\section{Premises and conventions}

When nuclei move, the electron density moves with them, and the continuity equation requires an electron current. We derive the wavefunction that carries this current to first order in the nuclear velocities. From it we obtain the current density, the electronic momentum and the dipole response to nuclear motion.

Consider $N$ electrons of mass $m$ and charge $-e$, with $e>0$, at laboratory positions $\mathbf r_i$, and nuclei of charges $Z_Ae$ at positions $\mathbf R_A$. We use SI units. The Cartesian nuclear coordinates are written $R_k$, where $k=(A,\alpha)$ names a nucleus and a direction, and $R$ stands for all of them. A repeated index $k$ is summed. The symbol $\partial_k$ means $\partial/\partial R_k$ at fixed electron positions, $\nabla_i$ is the gradient with respect to $\mathbf r_i$, and a dot is a time derivative. Brackets $\langle\,\cdot\,|\,\cdot\,\rangle$ denote integration over all electron positions and summation over spins.

At each nuclear geometry the electronic Hamiltonian and its eigenstates are
\begin{equation}
H(R)=-\frac{\hbar^2}{2m}\sum_{i=1}^{N}\nabla_i^2+V(\mathbf r_1,\dots,\mathbf r_N;R),
\qquad H\phi_n=E_n\phi_n .
\label{eq:H}
\end{equation}
The state $\phi_0$ whose motion we follow is the Born--Oppenheimer (BO) electronic state. The derivation rests on six premises.
\begin{enumerate}
\item The nuclei follow a prescribed, smooth classical path $R(t)$.
\item $V$ is the Coulomb energy of the electrons and nuclei. There is no external field and no spin-dependent term, and we work with antisymmetric functions of fixed total spin and spin projection.
\item Among these functions the level $E_0$ is isolated: it is nondegenerate, and $|E_n-E_0|\ge\Delta>0$ for all $n\ne0$ along the path.
\item The $\phi_n$ form a complete orthonormal set. A sum over $n$ includes the integral over the continuum.
\item $\phi_0$ depends smoothly on $R$. This function, its derivatives and the correction constructed below decay fast enough at large electron distances for surface integrals to vanish.
\item The motion is slow. The path depends on time through $\tau=\epsilon t$ with a small parameter $\epsilon$. Apart from a dynamical phase, the wavefunction is sought as a formal power series in $\epsilon$ whose coefficients depend on $\tau$.
\end{enumerate}
The last premise selects the solution that follows the nuclei, without free oscillations at the transition frequencies $(E_n-E_0)/\hbar$. It also fixes the counting of orders: a velocity is of first order, while an acceleration or a product of two velocities is of second order.

Since $H$ is a real operator, we choose all $\phi_n$ real. Differentiating $\langle\phi_0|\phi_0\rangle=1$ then gives
\begin{equation}
\langle\phi_0|\partial_k\phi_0\rangle=0 .
\label{eq:orth}
\end{equation}

To pass from a function $f$ of all electron coordinates to a field in ordinary space, we set $\mathbf r_1=\mathbf r$ and integrate out the other electrons:
\begin{equation}
\mathcal T[f](\mathbf r)=N\sum_{\mathrm{spins}}\int f(\mathbf r,\mathbf r_2,\dots,\mathbf r_N)\,d^3r_2\cdots d^3r_N .
\label{eq:T}
\end{equation}
The factor $N$ counts the electrons, which contribute equally because the wavefunction is antisymmetric. The number density and the number current density of a state $\psi$ are
\begin{equation}
\rho=\mathcal T\big[|\psi|^2\big],
\qquad
\mathbf j=\frac{\hbar}{m}\,\mathcal T\big[\operatorname{Im}(\psi^*\nabla_1\psi)\big].
\label{eq:rhoj}
\end{equation}
The electronic charge density is $-e\rho$, and the electric current density is $-e\mathbf j$. A phase factor that does not depend on the electron positions cancels from both.

\section{The Born--Oppenheimer state has no current}

Put $\psi=\phi_0$ in Eq.~\eqref{eq:rhoj}. The product $\phi_0\nabla_1\phi_0$ is real, so $\mathbf j=0$ at every point. The density $\rho_0=\mathcal T[\phi_0^2]$, however, depends on time through the nuclear positions:
\begin{equation}
\frac{\partial\rho_0}{\partial t}=\dot R_k\,\partial_k\rho_0
=2\dot R_k\,\mathcal T[\phi_0\,\partial_k\phi_0].
\label{eq:drho}
\end{equation}
Wherever this derivative is nonzero, the BO state violates the continuity equation $\partial\rho/\partial t+\nabla\cdot\mathbf j=0$. The violation is of first order in the velocities. We therefore need the first-order term of the wavefunction.

\section{The complete adiabatic state}

The electronic wavefunction $\Psi$ obeys the time-dependent Schr\"odinger equation $i\hbar\,\partial\Psi/\partial t=H(R(t))\Psi$. We separate the dynamical phase by writing
\begin{equation}
\Psi=\exp\Big[-\frac{i}{\hbar}\int_0^t E_0\big(R(t')\big)\,dt'\Big]\,\psi .
\label{eq:phase}
\end{equation}
The time derivative of the exponential produces a term $E_0\psi$. Moving it to the right-hand side leaves
\begin{equation}
i\hbar\,\frac{\partial\psi}{\partial t}=(H-E_0)\,\psi .
\label{eq:tdse}
\end{equation}
Now insert $\psi=\psi^{(0)}+\epsilon\psi^{(1)}+\dots$, use $\partial/\partial t=\epsilon\,\partial/\partial\tau$, and compare equal powers of $\epsilon$.

At order zero, $(H-E_0)\psi^{(0)}=0$. Because $E_0$ is nondegenerate, $\psi^{(0)}=C(\tau)\phi_0$ with some amplitude $C$. At first order, with a prime for $d/d\tau$,
\begin{equation}
(H-E_0)\,\psi^{(1)}=i\hbar\,\big(C'\phi_0+C\,R_k'\,\partial_k\phi_0\big).
\label{eq:first}
\end{equation}

Project this equation on $\phi_0$. The left side vanishes because $H$ is Hermitian and $\phi_0$ is its eigenstate. The last term on the right vanishes by Eq.~\eqref{eq:orth}. Hence $C'=0$, and we take $C=1$. Projecting on any other eigenstate gives
\begin{equation}
\langle\phi_n|\psi^{(1)}\rangle=i\hbar\,R_k'\,\frac{\langle\phi_n|\partial_k\phi_0\rangle}{E_n-E_0},
\qquad n\ne0 .
\label{eq:coef}
\end{equation}
The matrix element $\langle\phi_n|\partial_k\phi_0\rangle$ is the non-adiabatic, or derivative, coupling. The gap $\Delta$ keeps the denominator away from zero.

There remains the component $b=\langle\phi_0|\psi^{(1)}\rangle$. To first order the squared norm of $\psi$ is $1+2\epsilon\operatorname{Re}b$, so normalisation requires $b=i\gamma$ with $\gamma$ real. To the same order this component multiplies the state by $e^{i\epsilon\gamma}$. That phase does not depend on the electron positions, and we drop it.

Collecting the terms and using $\epsilon R_k'=\dot R_k$, we obtain the \emph{complete adiabatic state}
\begin{equation}
\psi_{\mathrm{CA}}=\phi_0+i\hbar\,\dot R_k\,\chi_k,
\qquad
\chi_k=\sum_{n\ne0}\phi_n\,\frac{\langle\phi_n|\partial_k\phi_0\rangle}{E_n-E_0}.
\label{eq:CA}
\end{equation}
It depends on the nuclear velocities as well as on the nuclear positions. Every factor in $\chi_k$ is real, so the correction to $\phi_0$ is purely imaginary. Reversing all velocities turns $\psi_{\mathrm{CA}}$ into its complex conjugate.

The sum over states can be replaced by a differential equation. Applying $H-E_0$ to $\chi_k$ cancels the denominators. By completeness and Eq.~\eqref{eq:orth}, the remaining sum is the whole of $\partial_k\phi_0$:
\begin{equation}
(H-E_0)\,\chi_k=\partial_k\phi_0,
\qquad
\langle\phi_0|\chi_k\rangle=0 .
\label{eq:chi}
\end{equation}
Two solutions of the first equation differ by a multiple of $\phi_0$, which the second condition removes. Equation~\eqref{eq:chi} thus determines $\chi_k$ uniquely.

As a check, substitute $\psi_{\mathrm{CA}}$ into Eq.~\eqref{eq:tdse}. The terms $i\hbar\dot R_k\partial_k\phi_0$ on the two sides cancel, and the remainder is of second order:
\begin{equation}
i\hbar\,\frac{\partial\psi_{\mathrm{CA}}}{\partial t}-(H-E_0)\,\psi_{\mathrm{CA}}
=-\hbar^2\,\frac{d}{dt}\big(\dot R_k\chi_k\big).
\label{eq:residual}
\end{equation}
Here $d/dt$ acts on the nuclear positions and velocities at fixed electron positions.

The size of the correction is measured by its squared norm,
\begin{equation}
\eta=\hbar^2\sum_{n\ne0}\frac{\big|\dot R_k\langle\phi_n|\partial_k\phi_0\rangle\big|^2}{(E_n-E_0)^2}
\le\frac{\hbar^2}{\Delta^2}\,\big\|\dot R_k\partial_k\phi_0\big\|^2 ,
\label{eq:eta}
\end{equation}
and $\langle\psi_{\mathrm{CA}}|\psi_{\mathrm{CA}}\rangle=1+\eta$. The correction is therefore small, $\eta\ll1$, when the rate $\|\dot R_k\partial_k\phi_0\|$ at which the BO state changes is small compared with the gap frequency $\Delta/\hbar$.

\section{The current density and its continuity equation}

The squared modulus of $\psi_{\mathrm{CA}}$ is $\phi_0^2+\hbar^2(\dot R_k\chi_k)^2$. It has no term linear in the velocities, so the density remains $\rho_0$ through first order.

The current comes from the cross terms between the real and imaginary parts. For real functions $u$ and $w$,
\begin{equation}
\operatorname{Im}\big[(u-iw)\,\nabla(u+iw)\big]=u\nabla w-w\nabla u .
\end{equation}
With $u=\phi_0$ and $w=\hbar\dot R_k\chi_k$, Eq.~\eqref{eq:rhoj} becomes
\begin{equation}
\mathbf j(\mathbf r)=\frac{\hbar^2}{m}\,\dot R_k\,
\mathcal T\big[\phi_0\nabla_1\chi_k-\chi_k\nabla_1\phi_0\big].
\label{eq:j}
\end{equation}
This is the electronic current density. Each nuclear coordinate contributes a vector field fixed by the geometry, multiplied by the velocity of that coordinate.

To find its divergence, write out Eq.~\eqref{eq:chi} and the eigenvalue equation:
\begin{align}
-\frac{\hbar^2}{2m}\sum_i\nabla_i^2\chi_k+(V-E_0)\,\chi_k&=\partial_k\phi_0,
\label{eq:a}\\
-\frac{\hbar^2}{2m}\sum_i\nabla_i^2\phi_0+(V-E_0)\,\phi_0&=0 .
\label{eq:b}
\end{align}
Multiply Eq.~\eqref{eq:a} by $\phi_0$ and Eq.~\eqref{eq:b} by $\chi_k$, and subtract. The terms with $V-E_0$ cancel because $V$ acts by multiplication. The identity $u\nabla^2w-w\nabla^2u=\nabla\cdot(u\nabla w-w\nabla u)$ turns the kinetic terms into a divergence. After multiplication by $-2$ we have
\begin{equation}
\frac{\hbar^2}{m}\sum_i\nabla_i\cdot\big(\phi_0\nabla_i\chi_k-\chi_k\nabla_i\phi_0\big)
=-2\,\phi_0\,\partial_k\phi_0 .
\label{eq:config}
\end{equation}

Now multiply by $\dot R_k$ and apply $\mathcal T$. For $i\ge2$, the coordinate $\mathbf r_i$ is integrated over all space, and Gauss's theorem turns the term into a vanishing surface integral. The term $i=1$ is the divergence of Eq.~\eqref{eq:j}. By Eq.~\eqref{eq:drho}, the right side is $-\partial\rho_0/\partial t$. Therefore
\begin{equation}
\frac{\partial\rho_0}{\partial t}+\nabla\cdot\mathbf j=0 .
\label{eq:cont}
\end{equation}
The current of the complete adiabatic state accounts, point by point, for the change of the BO density. Equation~\eqref{eq:cont} would still hold if a divergence-free field were added to $\mathbf j$, so continuity by itself does not determine the current. Equation~\eqref{eq:j} supplies the whole field.

\section{The electronic momentum}

Define the summed position, gradient and momentum operators
\begin{equation}
\mathbf D=\sum_i\mathbf r_i,\qquad
\mathbf G=\sum_i\nabla_i,\qquad
\mathbf P=\sum_i\mathbf p_i=-i\hbar\,\mathbf G .
\end{equation}
We write $\langle\mathbf D\rangle_0=\langle\phi_0|\mathbf D|\phi_0\rangle=\int\mathbf r\,\rho_0\,d^3r$ and $\langle\mathbf P\rangle=\langle\psi_{\mathrm{CA}}|\mathbf P|\psi_{\mathrm{CA}}\rangle$. Division by the squared norm $1+\eta$ would change $\langle\mathbf P\rangle$ at third order, beyond the order kept.

Since $\langle\mathbf P\rangle$ is real, it equals $\hbar\operatorname{Im}\langle\psi_{\mathrm{CA}}|\mathbf G\psi_{\mathrm{CA}}\rangle$, which by Eq.~\eqref{eq:rhoj} is $m$ times the volume integral of $\mathbf j$. An integration by parts shows that the two terms of Eq.~\eqref{eq:j} contribute equally to this integral:
\begin{equation}
\langle\mathbf P\rangle=m\int\mathbf j\,d^3r
=2\hbar^2\,\dot R_k\,\langle\phi_0|\mathbf G\chi_k\rangle .
\label{eq:P}
\end{equation}

Next multiply the continuity equation by a Cartesian coordinate $r_\beta$ and integrate over space. One more integration by parts gives
\begin{equation}
\frac{d}{dt}\int r_\beta\,\rho_0\,d^3r
=-\int r_\beta\,\nabla\cdot\mathbf j\,d^3r
=\int j_\beta\,d^3r .
\end{equation}
Comparison with Eq.~\eqref{eq:P} yields, to first order in the velocities,
\begin{equation}
\Big\langle\sum_i\mathbf p_i\Big\rangle
=m\,\frac{d}{dt}\Big\langle\sum_i\mathbf r_i\Big\rangle_0 .
\label{eq:ehrenfest}
\end{equation}
The left side is evaluated with the complete adiabatic state and the right side with the BO state. With $\phi_0$ on both sides, the left side would vanish even when the electron cloud is moving.

\section{Length and velocity forms of the polar tensor}

The polar tensor of a nucleus is the change of the total dipole moment per unit displacement of that nucleus. It has the dimension of a charge. The dipole moment is
\begin{equation}
\boldsymbol\mu=e\sum_AZ_A\mathbf R_A-e\,\langle\mathbf D\rangle_0 .
\end{equation}
Differentiating with respect to the coordinate $k=(A,\alpha)$ gives the \emph{length form},
\begin{equation}
\Pi^{\mathrm L}_{k\beta}=\frac{\partial\mu_\beta}{\partial R_k}
=eZ_A\delta_{\alpha\beta}-2e\,\langle\phi_0|D_\beta|\partial_k\phi_0\rangle .
\label{eq:L}
\end{equation}

A second definition starts from the electric current density of nuclei and electrons, integrated over space:
\begin{equation}
\mathbf K=e\sum_AZ_A\dot{\mathbf R}_A-e\int\mathbf j\,d^3r .
\end{equation}
Differentiating with respect to a nuclear velocity and using Eq.~\eqref{eq:P} gives the \emph{velocity form},
\begin{equation}
\Pi^{\mathrm V}_{k\beta}=\frac{\partial K_\beta}{\partial\dot R_k}
=eZ_A\delta_{\alpha\beta}-\frac{2e\hbar^2}{m}\,\langle\phi_0|G_\beta\chi_k\rangle .
\label{eq:V}
\end{equation}
Equation~\eqref{eq:ehrenfest} states that $\mathbf K=d\boldsymbol\mu/dt$, that is, $\dot R_k\Pi^{\mathrm V}_{k\beta}=\dot R_k\Pi^{\mathrm L}_{k\beta}$. The velocities can be chosen independently, so
\begin{equation}
\Pi^{\mathrm V}_{k\beta}=\Pi^{\mathrm L}_{k\beta}.
\label{eq:equal}
\end{equation}

A direct proof shows which equations this equality uses. The product rule gives $\nabla_i^2(r_{i\beta}\phi_0)=r_{i\beta}\nabla_i^2\phi_0+2\,\partial\phi_0/\partial r_{i\beta}$. Together with the eigenvalue equation, this leads to
\begin{equation}
(H-E_0)\,D_\beta\phi_0=-\frac{\hbar^2}{m}\,G_\beta\phi_0 .
\label{eq:comm}
\end{equation}
Use Eq.~\eqref{eq:chi}, move the Hermitian operator $H-E_0$ to the left, insert Eq.~\eqref{eq:comm} and integrate by parts:
\begin{equation}
\begin{aligned}
\langle\phi_0|D_\beta|\partial_k\phi_0\rangle
&=\langle D_\beta\phi_0|(H-E_0)\chi_k\rangle\\
&=-\frac{\hbar^2}{m}\langle G_\beta\phi_0|\chi_k\rangle
=\frac{\hbar^2}{m}\langle\phi_0|G_\beta\chi_k\rangle .
\end{aligned}
\end{equation}
This makes Eqs.~\eqref{eq:L} and \eqref{eq:V} identical. The proof requires that $\phi_0$ solve the eigenvalue equation and that $\chi_k$ solve Eq.~\eqref{eq:chi}, which was obtained from the complete sum over states.

\section{Rigid translation}

Let all nuclei move with the same constant velocity $\mathbf v$. The Coulomb energy depends on differences of positions, so shifting all nuclei and electrons together leaves $\phi_0$ unchanged. A shift of the nuclei is then equivalent to the opposite shift of the electrons:
\begin{equation}
\dot R_k\,\partial_k\phi_0=-\mathbf v\cdot\mathbf G\phi_0 .
\end{equation}
By Eq.~\eqref{eq:comm}, the right side equals $(m/\hbar^2)(H-E_0)\,\mathbf v\cdot\mathbf D\,\phi_0$. We can thus read off the solution of Eq.~\eqref{eq:chi}, subtracting $\langle\mathbf D\rangle_0$ to make it orthogonal to $\phi_0$:
\begin{equation}
\dot R_k\chi_k=\frac{m}{\hbar^2}\,\mathbf v\cdot\big(\mathbf D-\langle\mathbf D\rangle_0\big)\,\phi_0 .
\label{eq:chitrans}
\end{equation}
This has the form $g\phi_0$, with $\nabla_1g=m\mathbf v/\hbar^2$. For such a product the combination in Eq.~\eqref{eq:j} reduces to $\phi_0^2\nabla_1g$, and so
\begin{equation}
\mathbf j=\rho_0\,\mathbf v .
\label{eq:rigid}
\end{equation}
Every part of the electron cloud flows with the velocity of the nuclei. Integration gives $\int\mathbf j\,d^3r=N\mathbf v$. Inserting this in $\mathbf K$ yields the sum rule, valid for both forms of the tensor,
\begin{equation}
\sum_A\Pi_{(A,\alpha)\beta}=e\Big(\sum_AZ_A-N\Big)\delta_{\alpha\beta}.
\label{eq:sumrule}
\end{equation}
The polar tensors add up to the net charge. A neutral atom has a single nucleus, so its polar tensor is zero.

\section{The hydrogen atom in uniform translation}

Let a proton move along the $z$ axis with speed $v$ and pass the origin at $t=0$. The electron position relative to the proton is $\mathbf s=\mathbf r-\mathbf vt$, with length $s$ and axial component $\zeta=z-vt=s\cos\theta$. Because the path of the proton is prescribed, $m$ remains the electron mass. The ground state is
\begin{equation}
\phi_0=\frac{e^{-s/a_0}}{\sqrt{\pi a_0^3}},\qquad
a_0=\frac{4\pi\varepsilon_0\hbar^2}{me^2},\qquad
E_0=-\frac{\hbar^2}{2ma_0^2}.
\end{equation}
Equations~\eqref{eq:CA} and \eqref{eq:chitrans} give
\begin{equation}
\psi_{\mathrm{CA}}=\Big(1+i\lambda\,\frac{\zeta}{a_0}\Big)\phi_0,
\qquad
\lambda=\frac{v}{v_0},\qquad v_0=\frac{\hbar}{ma_0}.
\label{eq:HCA}
\end{equation}
The radial moments of the ground state are $\langle s^n\rangle_0=(n+2)!\,a_0^n/2^{n+1}$. The angular averages of $\cos^2\theta$ and $\cos^4\theta$ are $1/3$ and $1/5$. Hence $\langle\zeta^2\rangle_0=a_0^2$ and $\langle\zeta^4\rangle_0=\tfrac92a_0^4$, and the squared norm of the correction is $\eta=\lambda^2$.

\subsection{Comparison with the closed solution}

For this motion the time-dependent Schr\"odinger equation has the closed solution
\begin{equation}
\Psi=\phi_0\,e^{i\Theta},\qquad
\hbar\Theta=mv\zeta-\big(E_0-\tfrac12mv^2\big)t .
\label{eq:closed}
\end{equation}
To verify it, differentiate: both $i\hbar\,\partial\Psi/\partial t$ and $H\Psi$ equal
\begin{equation}
\Big[\big(E_0+\tfrac12mv^2\big)\phi_0-i\hbar v\,\frac{\partial\phi_0}{\partial z}\Big]e^{i\Theta}.
\end{equation}
Its current density is $(\hbar/m)\rho_0\nabla\Theta=\rho_0\mathbf v$, the same as Eq.~\eqref{eq:rigid}.

Apart from a position-independent phase, $\Psi$ is $\phi_0e^{i\lambda\zeta/a_0}$, and Eq.~\eqref{eq:HCA} consists of the first two terms of its expansion in $\lambda$. Taylor's theorem gives $|e^{ix}-1-ix|\le x^2/2$ for real $x$. The error of the complete adiabatic state is therefore bounded by
\begin{equation}
\big\|\phi_0e^{i\lambda\zeta/a_0}-\psi_{\mathrm{CA}}\big\|
\le\frac{\lambda^2}{2a_0^2}\sqrt{\langle\zeta^4\rangle_0}
=\frac{3\lambda^2}{2\sqrt2}.
\label{eq:bound}
\end{equation}

\subsection{Current through a fixed plane}

The electric current that the electron carries through the plane $z=0$, counted positive along $+z$, is the surface integral of $-e\rho_0v$. On this plane $s$ runs from $v|t|$ to infinity, and the area element is $2\pi s\,ds$. Thus
\begin{equation}
I(t)=-\frac{2ev}{a_0^3}\int_{v|t|}^\infty s\,e^{-2s/a_0}\,ds
=-\frac{ev}{2a_0}\Big(1+\frac{2v|t|}{a_0}\Big)e^{-2v|t|/a_0}.
\label{eq:pulse}
\end{equation}
Each of the two terms in the last bracket contributes $-e/2$ to the integral over all times. The pulse therefore transports the charge $-e$ of one electron.

\subsection{Contribution of a single excited state}

Write $\partial_R$ for the derivative with respect to the $z$ coordinate of the proton, so that $\partial_R\phi_0=-\partial\phi_0/\partial z=(\cos\theta/a_0)\,\phi_0$. Integrating Eq.~\eqref{eq:P} by parts and inserting the sum in Eq.~\eqref{eq:CA} splits the integrated current into shares $f_n$:
\begin{equation}
\int j_z\,d^3r=v\sum_{n\ne0}f_n,
\qquad
f_n=\frac{2\hbar^2}{m}\,\frac{|\langle\phi_n|\partial_R\phi_0\rangle|^2}{E_n-E_0}.
\label{eq:shares}
\end{equation}
No share is negative, because $\phi_0$ is the ground state, and by Eq.~\eqref{eq:rigid} the shares add up to one. If the sum is cut short, Eq.~\eqref{eq:V} gives $\Pi^{\mathrm V}_{zz}=e(1-\sum f_n)$, with the sum taken over the states retained.

The factor $\cos\theta$ in $\partial_R\phi_0$ couples the ground state to states of $p_z$ symmetry. The lowest of these is
\begin{equation}
\phi_{2p}=\frac{s\cos\theta\;e^{-s/(2a_0)}}{\sqrt{32\pi a_0^5}},
\qquad
E_{2p}-E_0=\frac{3\hbar^2}{8ma_0^2}.
\end{equation}
The angular integral of $\cos^2\theta$ is $4\pi/3$, so its coupling is
\begin{equation}
\langle\phi_{2p}|\partial_R\phi_0\rangle
=\frac{1}{\sqrt{32}\,\pi a_0^5}\,\frac{4\pi}{3}\int_0^\infty s^3e^{-3s/(2a_0)}\,ds
=\frac{16\sqrt2}{81\,a_0}.
\end{equation}
Equation~\eqref{eq:shares} then gives $f_{2p}=2^{13}/3^9$.

\section{Numerical illustration}

Take a ground-state hydrogen atom crossing a hydrogen process plasma between collisions, and model it as the isolated atom treated above. Let its speed be $v=10$ km/s.

The velocity scale is $v_0=2188$ km/s, so $\lambda$ is 0.457 percent. The squared norm of the correction, $\eta=\lambda^2$, is 20.9 parts per million, which satisfies $\eta\ll1$. The bound of Eq.~\eqref{eq:bound} on the error of the wavefunction is 22.2 parts per million.

This small imaginary correction carries the entire electron current. The electric current density points against the motion and is largest at the proton, where its magnitude is $ev/(\pi a_0^3)=3.44$ mA/nm$^2$. The pulse through a fixed plane, Eq.~\eqref{eq:pulse}, has the peak magnitude $ev/(2a_0)=15.1$ $\mu$A and the time scale $a_0/v=5.29$ fs.

The $2p$ level lies 10.2 eV above the ground state, and its share of the integrated current is $f_{2p}=0.416$. The table compares three choices of wavefunction. The length form is computed from $\phi_0$ and is the same for all three.

\begin{center}
\begin{tabular}{lccc}
\hline
Wavefunction & $\int j_z\,d^3r\,/\,v$ & $\Pi^{\mathrm V}_{zz}/e$ & $\Pi^{\mathrm L}_{zz}/e$\\
\hline
BO state $\phi_0$ & $0$ & $1$ & $0$\\
$\phi_0$ with the $2p$ term & $0.416$ & $0.584$ & $0$\\
Complete adiabatic state & $1$ & $0$ & $0$\\
\hline
\end{tabular}
\end{center}

With the BO state, the velocity form assigns to the neutral atom the charge of a bare proton. With the $2p$ term included, a spurious charge of $0.584\,e$ remains. With the complete adiabatic state, the electron has the momentum $mv$, its integrated current cancels that of the proton, and both forms of the polar tensor are zero.

The plot below shows the electric current that the electron carries through the plane $z=0$ at $v=10$ km/s for the same three wavefunctions, with the $2p$ curve obtained by keeping only that term of $\chi_k$ in Eq.~\eqref{eq:j}. The complete adiabatic state gives the pulse of Eq.~\eqref{eq:pulse}, which reaches $-15.1$ $\mu$A as the proton crosses the plane and transports the whole charge $-e$. The $2p$ term alone gives a weaker, broader pulse that transports only $-0.416\,e$, and the BO state gives no current at any time.

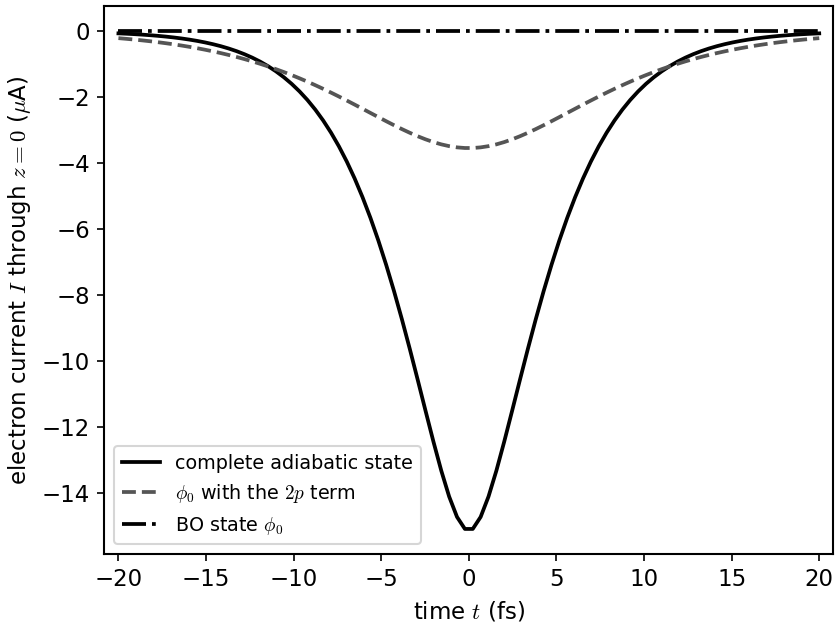

